## Statement

**Electron translation factors remove the antisymmetric overlap term from a CIS derivative coupling. The corrected coupling vanishes for rigid translation, but in general not for rigid rotation.**

Conventions: $I\neq J$ are real, spin-free CIS states (configuration interaction singles) with orthonormal amplitudes $t^I,t^J$. Atomic orbitals $\mu,\nu$ are real and centred on nuclei at $\mathbf R_\mu,\mathbf R_\nu$. A superscript $x$ means the derivative with respect to a nuclear coordinate, and

$$d^x_{IJ}=\langle I|\partial_xJ\rangle,\qquad S^{A,x}_{\mu\nu}=\tfrac12\left(\langle\mu|\nu^x\rangle-\langle\mu^x|\nu\rangle\right).$$

With molecular orbital coefficients $C$ and $\gamma_{pq}=\langle I|a_p^\dagger a_q|J\rangle$, the transition density matrix is $\Gamma=C\gamma C^T$. The corrected coupling is

$$\tilde d^x_{IJ}=d^x_{IJ}-\sum_{\mu\nu}\Gamma_{\mu\nu}S^{A,x}_{\mu\nu}.$$

Collect the three components for nucleus $A$ into the vector $\tilde{\mathbf d}_A$. Then

$$\sum_A\tilde{\mathbf d}_A=0,\qquad
\sum_A\mathbf R_A\times\tilde{\mathbf d}_A=-\frac{i}{\hbar}\sum_{\mu\nu}\Gamma_{\mu\nu}\langle\mu|(\mathbf r-\bar{\mathbf R}_{\mu\nu})\times\mathbf p|\nu\rangle,$$

where $\bar{\mathbf R}_{\mu\nu}=(\mathbf R_\mu+\mathbf R_\nu)/2$. Near a degeneracy the leading term of $d^x_{IJ}$ is unchanged, provided its numerator stays nonzero and the other terms stay bounded.

The premises are a local one-electron potential, Coulomb repulsion between electrons, constant nuclear velocities, first order in these velocities, and the one-centre approximation defined in the proof. For the rotation formula, the basis contains complete angular shells and the states are chosen to turn with the molecule.

## An attempt that is wrong

**This attempt reaches a false conclusion.** It tries to prove that the correction also removes the coupling due to rigid rotation.

1. Rigid rotation of the molecule gives $\sum_A\mathbf R_A\times\mathbf d_A=-(i/\hbar)\langle I|\mathbf L|J\rangle$.
2. Each orbital travels with its nucleus, so the electron position is replaced by the mean position of the two centres:

$$\langle\mu|\mathbf r\times\mathbf p|\nu\rangle=\bar{\mathbf R}_{\mu\nu}\times\langle\mu|\mathbf p|\nu\rangle.$$

3. The subtracted overlap term contributes

$$\sum_A\mathbf R_A\times\sum_{\mu\nu}\Gamma_{\mu\nu}\mathbf S^A_{\mu\nu}=-\frac{i}{\hbar}\sum_{\mu\nu}\Gamma_{\mu\nu}\bar{\mathbf R}_{\mu\nu}\times\langle\mu|\mathbf p|\nu\rangle.$$

4. The two contributions cancel, so $\sum_A\mathbf R_A\times\tilde{\mathbf d}_A=0$.

The wrong answer follows: a rotating diatomic molecule has no corrected coupling between a $\Sigma$ and a $\Pi$ state, and impulses along $\tilde{\mathbf d}_A$ conserve angular momentum.

## The symptom

Put one nucleus at the origin and take its orbitals $p_z$ and $p_x$, with a common radial factor. Since $l_y=-i\hbar(z\partial_x-x\partial_z)$, one has $l_yp_x=-i\hbar p_z$ and therefore

$$\langle p_z|l_y|p_x\rangle=-i\hbar.$$

Line 2 instead gives zero, because $\bar{\mathbf R}_{\mu\nu}=0$. The orbitals carry angular momentum about their own nucleus, which no translation of that nucleus describes.

## The faulty line

Line 2 is false. The correct decomposition is

$$\langle\mu|\mathbf r\times\mathbf p|\nu\rangle=\bar{\mathbf R}_{\mu\nu}\times\langle\mu|\mathbf p|\nu\rangle+\langle\mu|(\mathbf r-\bar{\mathbf R}_{\mu\nu})\times\mathbf p|\nu\rangle.$$

The attempt dropped the second term. Lines 1 and 3 are correct and are proved below.

## The mended derivation

### Where the overlap term comes from

Let $S$ be the overlap matrix and $U=C^TSC^x$. Differentiating $C^TSC=1$ gives $U+U^T=-C^TS^xC$. Since $\langle\mu|\nu^x\rangle=\tfrac12S^x_{\mu\nu}+S^{A,x}_{\mu\nu}$, the molecular orbitals obey

$$\langle p|q^x\rangle=\Theta_{pq}+(C^TS^{A,x}C)_{pq},\qquad \Theta=U+\tfrac12C^TS^xC,$$

with $\Theta$ antisymmetric. Differentiating both the amplitudes and the orbitals in $|J\rangle$ yields

$$d^x_{IJ}=t^I\!\cdot\partial_xt^J+\sum_{pq}\gamma_{pq}\Theta_{pq}+\sum_{\mu\nu}\Gamma_{\mu\nu}S^{A,x}_{\mu\nu}.$$

An orbital depends on its centre through $\mathbf r-\mathbf R_\nu$, so a derivative with respect to that centre is $-\nabla$ acting on the orbital. Integration by parts then gives

$$\mathbf S^A_{\mu\nu}=-\tfrac12(\delta_{\mu A}+\delta_{\nu A})\langle\mu|\nabla|\nu\rangle,$$

where $\delta_{\mu A}=1$ if $\mu$ is centred on $A$ and zero otherwise.

### What the phases do

Replace each orbital by $\tilde\nu=\exp(im\mathbf v_\nu\cdot\mathbf r/\hbar)\,\nu$, where $m$ is the electron mass and $\mathbf v_\nu$ is the velocity of its nucleus. Let $\bar{\mathbf v}=(\mathbf v_\mu+\mathbf v_\nu)/2$ and $\Delta\mathbf v=\mathbf v_\nu-\mathbf v_\mu$. For the one-electron Hamiltonian $h$, first order in velocity gives

$$\langle\tilde\mu|h|\tilde\nu\rangle=h_{\mu\nu}+\frac{im}{\hbar}\bar{\mathbf v}\cdot\langle\mu|[h,\mathbf r]|\nu\rangle+\frac{im}{2\hbar}\Delta\mathbf v\cdot\langle\mu|h\mathbf r+\mathbf rh|\nu\rangle.$$

The local potential commutes with $\mathbf r$, hence $[h,\mathbf r]=-\hbar^2\nabla/m$. The middle term is therefore

$$-i\hbar\,\bar{\mathbf v}\cdot\langle\mu|\nabla|\nu\rangle=i\hbar\sum_A\mathbf v_A\cdot\mathbf S^A_{\mu\nu}.$$

The one-centre approximation drops terms containing $\Delta\mathbf v$, which vanish for two orbitals on one nucleus. The phase corrections to overlaps and two-electron integrals contain such differences alone, and they are dropped too.

In the time-dependent Schrödinger equation the coupling is $\langle\tilde I|H-i\hbar\partial_t|\tilde J\rangle$. Without phases, $\langle I|H|J\rangle=0$ because both states diagonalise $H$ in the CIS space. With phases,

$$\langle\tilde I|H-i\hbar\partial_t|\tilde J\rangle=-i\hbar\sum_A\mathbf v_A\cdot\left(\mathbf d_A-\sum_{\mu\nu}\Gamma_{\mu\nu}\mathbf S^A_{\mu\nu}\right)=-i\hbar\sum_A\mathbf v_A\cdot\tilde{\mathbf d}_A.$$

This proves the cancellation.

### Translation and near-degeneracy

A rigid translation leaves $C$ and $t$ constant, so $\sum_A\mathbf d_A=-\sum_{\mu\nu}\Gamma_{\mu\nu}\langle\mu|\nabla|\nu\rangle$. Summing $\mathbf S^A_{\mu\nu}$ over nuclei and contracting with $\Gamma$ gives the same value. Their difference is zero.

For the CIS matrix $\mathcal A$, differentiating $\mathcal At^J=E_Jt^J$ and projecting on $t^I$ gives

$$t^I\!\cdot\partial_xt^J=\frac{t^I\!\cdot\mathcal A^xt^J}{E_J-E_I}.$$

The removed term has no energy denominator. If the numerator tends to a nonzero value while $\Gamma$, $\Theta$ and $S^{A,x}$ stay bounded, the ratio $\tilde d^x_{IJ}/d^x_{IJ}$ tends to one as the gap closes.

### Rotation

Under rotation by $\theta$ about the unit vector $\mathbf n$, nuclei move by $d\mathbf R_A/d\theta=\mathbf n\times\mathbf R_A$ and the state becomes $e^{-i\theta\mathbf n\cdot\mathbf L/\hbar}|J\rangle$. Differentiation at $\theta=0$ proves line 1. The formula for $\mathbf S^A_{\mu\nu}$, with $\nabla=i\mathbf p/\hbar$, proves line 3. Subtraction leaves the internal angular momentum in the Statement.

## Size of the error: a hydrogen chloride model at dissociation

Consider a model of the process gas hydrogen chloride. Cl is at the origin and H lies on the $z$ axis at an assumed separation $R=$ 4 Å. Overlaps between the centres are set to zero. The reference is ionic, with filled valence orbitals on Cl. Single excitations into one H orbital leave a hole in

$$u=\cos\omega\,p_z+\sin\omega\,s\quad(\text{state }I),\qquad v=p_x\quad(\text{state }J).$$

The assumed $s$ weight is $\sin^2\omega=$ 0.1. The $s$ and $p$ orbitals are normalised Gaussians with a common assumed exponent $a=$ 1.5 Å$^{-2}$, defined by $s\propto e^{-ar^2}$.

Here $\gamma_{vu}=-1$, so $d^x_{IJ}=-\langle v|\partial_xu\rangle=\langle u|\partial_xv\rangle$. Moving H along $x$ turns the bond by $dx/R$; moving Cl turns it oppositely and carries the orbitals along. With $\langle s|\partial_x|p_x\rangle=\sqrt a$,

$$d_{\mathrm H,x}=-\frac{\cos\omega}{R},\qquad d_{\mathrm{Cl},x}=\frac{\cos\omega}{R}-\sqrt a\,\sin\omega.$$

The translation factors remove $-\sqrt a\sin\omega$ from the Cl component.

The plot below shows these components against the separation $R$, with the $s$ weight fixed at 0.1 and the exponent at 1.5 Å$^{-2}$. The corrected Cl curve mirrors the H curve, so their sum vanishes at every separation although neither component does. The uncorrected Cl curve lies below the corrected one by a constant 0.387 Å$^{-1}$, and so does not decay to zero as the atoms separate.

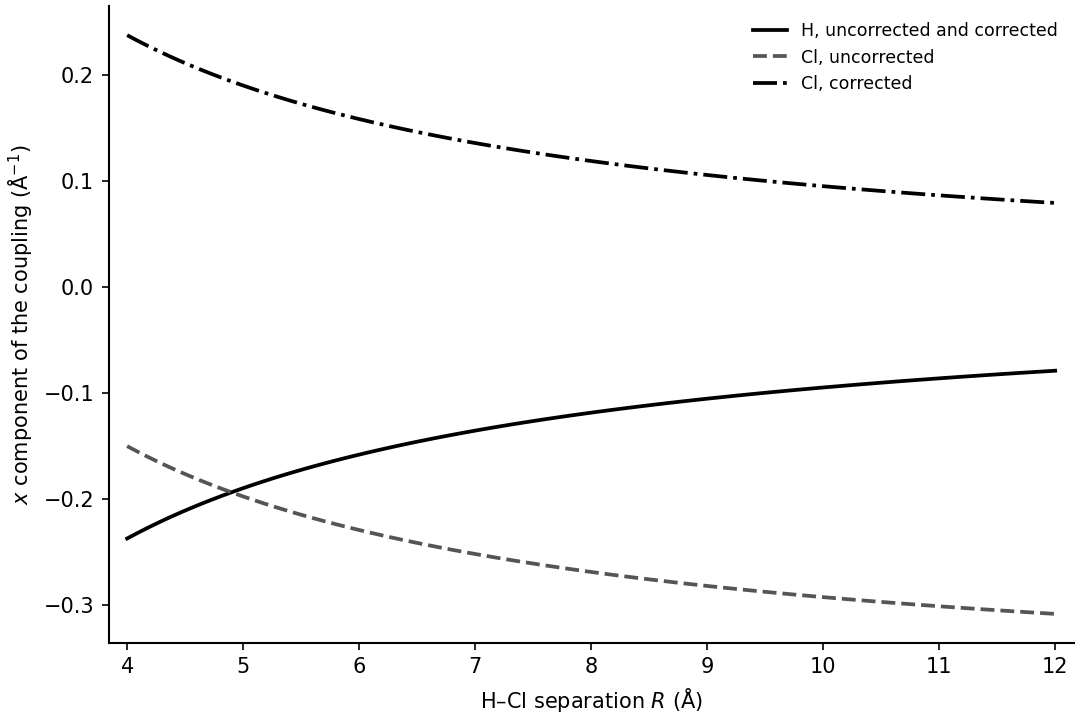

| Quantity | Uncorrected | Corrected | Wrong claim |
|---|---:|---:|---:|
| H component (Å$^{-1}$) | −0.237 | −0.237 | zero |
| Cl component (Å$^{-1}$) | −0.150 | 0.237 | zero |
| Sum (Å$^{-1}$) | −0.387 | zero | zero |
| $y$ component of $\sum_A\mathbf R_A\times\mathbf d_A$ | −0.949 | −0.949 | zero |

**Population transfer.** Let the molecule rotate at fixed $R$ with transverse relative speed $v_\perp=\sqrt{k_BT/M}$ at $T=$ 300 K, where $M$ is the reduced mass for atomic masses 1.008 amu and 34.97 amu. The coupling strength is

$$V=\hbar v_\perp\cos\omega/R=\text{2.49}\ \text{meV}.$$

Let $J$ lie above $I$ by an assumed gap $\Delta=$ 10 meV. Starting in $I$, the two-state equation gives the maximum population of $J$,

$$P_{\max}=\frac{V^2}{V^2+\Delta^2/4}=\text{0.199}.$$

The wrong claim gives zero, so its absolute error in this model is 0.199.

**Angular momentum.** Model an upward hop by impulses $\lambda\tilde{\mathbf d}_A$, with $\lambda$ of least magnitude that conserves energy. The nuclear linear momentum is unchanged. The transverse kinetic energy falls from $k_BT/2$ to $k_BT/2-\Delta$, which is positive here, so

$$\Delta L_y=R\left(\sqrt{M(Mv_\perp^2-2\Delta)}-Mv_\perp\right)=\text{−5.16}\ \hbar.$$

Both electronic states are real and have $\langle\mathbf L\rangle=0$, so their expectation values do not compensate this change. Translation factors thus secure linear momentum conservation in this hop, but not angular momentum conservation.